**From trench hole to furnace: an effective sticking coefficient**

A wafer with deep holes consumes more precursor than a flat one. This guide replaces the holes by one number, s_eff, which the reactor-scale diffusion problem can use as a boundary condition. At each pause, write down your prediction before reading on.

**Premises and conventions**

- Polysilicon grows from a dilute precursor of number density c and mean thermal speed v̄. Growth is slow enough for the gas to be in a steady state at each instant, with the geometry held fixed.
- A molecule that hits silicon sticks with probability s, the same on all surfaces. Otherwise it is re-emitted diffusely.
- The trenches are round holes of diameter d and depth L, with aspect ratio A = L/d ≫ 1. Their mouths cover a fraction f of the wafer front.
- The mean free path λ is much larger than d and than the pitch of the pattern. Inside a hole, molecules therefore collide with the walls, and the density just above the wafer has one value across many holes.
- Both s and the mouth coefficient s_m defined below are ≪ 1. The gas at each surface is then taken as isotropic, with an arriving flux v̄c/4.
- The density is continuous at the mouth (no entrance resistance), and absorption on the hole floor is neglected.

**Step 1. Balance inside one hole**

Let z run from the mouth (z = 0) to the floor (z = L). For a long round tube with diffuse reflection, the Knudsen diffusivity is

D_K = d v̄/3.

A slice of thickness dz has cross-section πd²/4 and wall area πd dz. What diffusion supplies, the wall absorbs:

(πd²/4) D_K c″ = πd · s v̄ c/4.

Divide by πd²/4 and insert D_K:

(d v̄/3) c″ = s v̄ c/d, hence c″ = (3s/d²) c.

*Pause and predict: which single dimensionless group decides whether the precursor reaches the floor?*

The decay length is d/√(3s). Comparing the depth with it gives

φ = L√(3s)/d = A√(3s).

The floor absorbs nothing, so c′(L) = 0. At the mouth c(0) = c_s, the density just above the wafer. The solution is

c(z) = c_s cosh[φ(1 − z/L)] / cosh φ.

**Step 2. The mouth as an absorbing disc**

The flux entering the hole is −D_K c′(0). Differentiating the solution gives c′(0) = −c_s (φ/L) tanh φ, and φ/L = √(3s)/d. Therefore

−D_K c′(0) = (d v̄/3)(√(3s)/d) c_s tanh φ = v̄ c_s √(s/3) tanh φ.

Define s_m by writing this flux as s_m v̄ c_s/4. Then

**s_m = 4√(s/3) tanh(A√(3s)).**

*Pause and predict: if the hole is made twice as deep, does s_m double?*

It grows by less than a factor of two, because tanh 2φ = 2 tanh φ/(1 + tanh² φ). The two limits show why:

- For φ ≪ 1, tanh φ → φ and s_m → s · πdL/(πd²/4). The whole side wall sees the density c_s, so s is multiplied by the ratio of wall area πdL to mouth area πd²/4.
- For φ ≫ 1, tanh φ → 1 and s_m → 4√(s/3). Extra depth adds no absorption, since the precursor is used up before it gets there.

**Step 3. Average over the pattern**

Take a piece of wafer front of area S that contains many holes. Its flat part (1 − f)S absorbs with s, and its mouths fS absorb with s_m. All of it sees the same c_s, so the total absorption is

(1 − f)S · s v̄c_s/4 + fS · s_m v̄c_s/4 = S · s_eff v̄c_s/4,

with

**s_eff = (1 − f)s + f s_m.**

Let n be the normal pointing from the wafer into the gas, and D the precursor's diffusivity in the reactor gas. The diffusive flux towards the wafer is D ∂c/∂n. Setting supply equal to absorption gives the Robin condition at the wafer plane:

**D ∂c/∂n = s_eff v̄ c/4.**

The holes have vanished from the reactor problem and survive only inside s_eff.

**Step 4. Loading across a flat diffusion layer**

Suppose first that a stagnant layer of thickness δ separates the wafer from well-mixed gas of density c_b. Without reactions in the gas, the steady profile is linear, and the Robin condition reads

D(c_b − c_s)/δ = s_eff v̄ c_s/4.

Solve for c_s/c_b. Let R be the growth rate at a given point of the wafer, and R₀ the rate at the same point of the same wafer if c_s were equal to c_b. All rates are proportional to c_s, so

**R/R₀ = 1/(1 + s_eff v̄ δ/(4D)).**

*Pause and predict: holes are added to a flat wafer, and s_m > s. What happens to growth on the flat parts between them?*

It slows down. The holes raise s_eff, which lowers c_s for every surface, including those whose own s is unchanged.

**Step 5. The gap between wafers in a batch furnace**

In a batch furnace, wafers of radius b stand face to face with a gap H. Take the density at the wafer edge as c_b, and let the precursor enter the gap by diffusion alone. Each gap is bounded by one patterned front (s_eff) and one flat back (s). If c varies little across H, integrating the diffusion equation over the gap gives

D H (1/r) d/dr(r dc/dr) = (s_eff + s) v̄ c/4.

With κ² = (s_eff + s) v̄/(4DH), the solution that is finite at r = 0 is

c(r) = c_b I₀(κr)/I₀(κb),

where I₀ and I₁ are modified Bessel functions. Averaging over the wafer area, with X = κb, gives the mean loading

⟨R⟩/R₀ = (2/b²) ∫₀ᵇ [c(r)/c_b] r dr = 2 I₁(X)/(X I₀(X)).

*Pause and predict: can this still resemble the flat-layer law? If so, what plays the part of δ?*

Use I₀(X) = 1 + X²/4 + … and 2I₁(X)/X = 1 + X²/8 + … The inverse loading is then

R₀/⟨R⟩ = 1 + X²/8 + …, with X²/8 = (s_eff + s) (v̄/(4D)) · b²/(8H).

To first order in X², the gap follows the law of Step 4 with δ replaced by b²/(8H) and s_eff by the sum over both faces.

**Step 6. Numerical illustration: polysilicon on trench wafers**

All inputs are assumed parameters of a model furnace load:

- sticking probability s = 10⁻⁵
- hole diameter 200 nm and depth 8000 nm
- one hole per square cell of side 400 nm
- mean free path λ = 0.03 cm
- wafer radius b = 15 cm and gap H = 1 cm

The model also takes D = λv̄/3 from elementary kinetic theory. Then v̄/(4D) = 3/(4λ), and the mean speed cancels from the loading.

*The hole.* The aspect ratio is A = 40.0, so φ = 0.219. The mouth coefficient is s_m = 0.00157, which is 157 times s.

Step 2 is illustrated here by the mouth coefficient s_m as a function of the aspect ratio A, with s held at 10⁻⁵. The full result leaves the shallow-hole limit 4As and levels off towards 4√(s/3); the two limits cross at φ = 1, or A = 183. The model hole, at A = 40.0, still lies close to the shallow-hole limit.

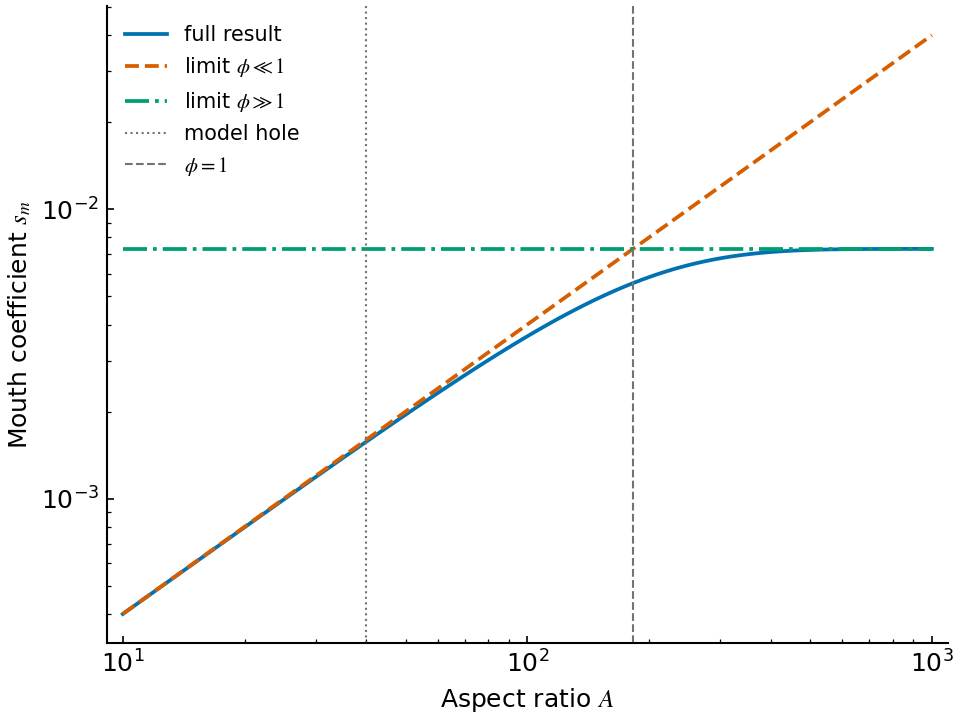

*The pattern.* The open fraction f, the ratio of mouth area πd²/4 to cell area, is 0.196. This gives s_eff = 3.17 × 10⁻⁴, or 31.7 times the value of a flat front.

*The premises.* The pitch is less than a hundredth of λ. A gradient as steep as the one at the front face, continued across the whole gap, would change c by the fraction 3s_eff H/(4λ) = 0.00793. This supports treating c as uniform across H.

*Pause and predict: s_eff is still far below 1. Is the furnace load therefore free of depletion?*

The equivalent layer thickness b²/(8H) is 28.1 cm, far larger than the gap itself, so a small s_eff can still matter. The results are:

| Quantity | Trench wafers | Flat wafers |
|---|---|---|
| Sum of the two face coefficients | 3.27 × 10⁻⁴ | 2.00 × 10⁻⁵ |
| X = κb | 1.36 | 0.335 |
| Mean loading ⟨R⟩/R₀ | 0.824 | 0.986 |
| Centre-to-edge rate ratio 1/I₀(X) | 0.660 | 0.972 |

For the trench wafers, the flat-layer law with the equivalent thickness gives 0.813, close to the Bessel result of 0.824.

In this model, replacing flat wafers by trench wafers lowers the mean growth rate on the flat parts of the front by 16.5 percent, with the edge density c_b held fixed. The sticking probability, the gas and the wafer spacing are unchanged. The whole difference enters through **s_eff = (1 − f)s + f · 4√(s/3) tanh(A√(3s))**.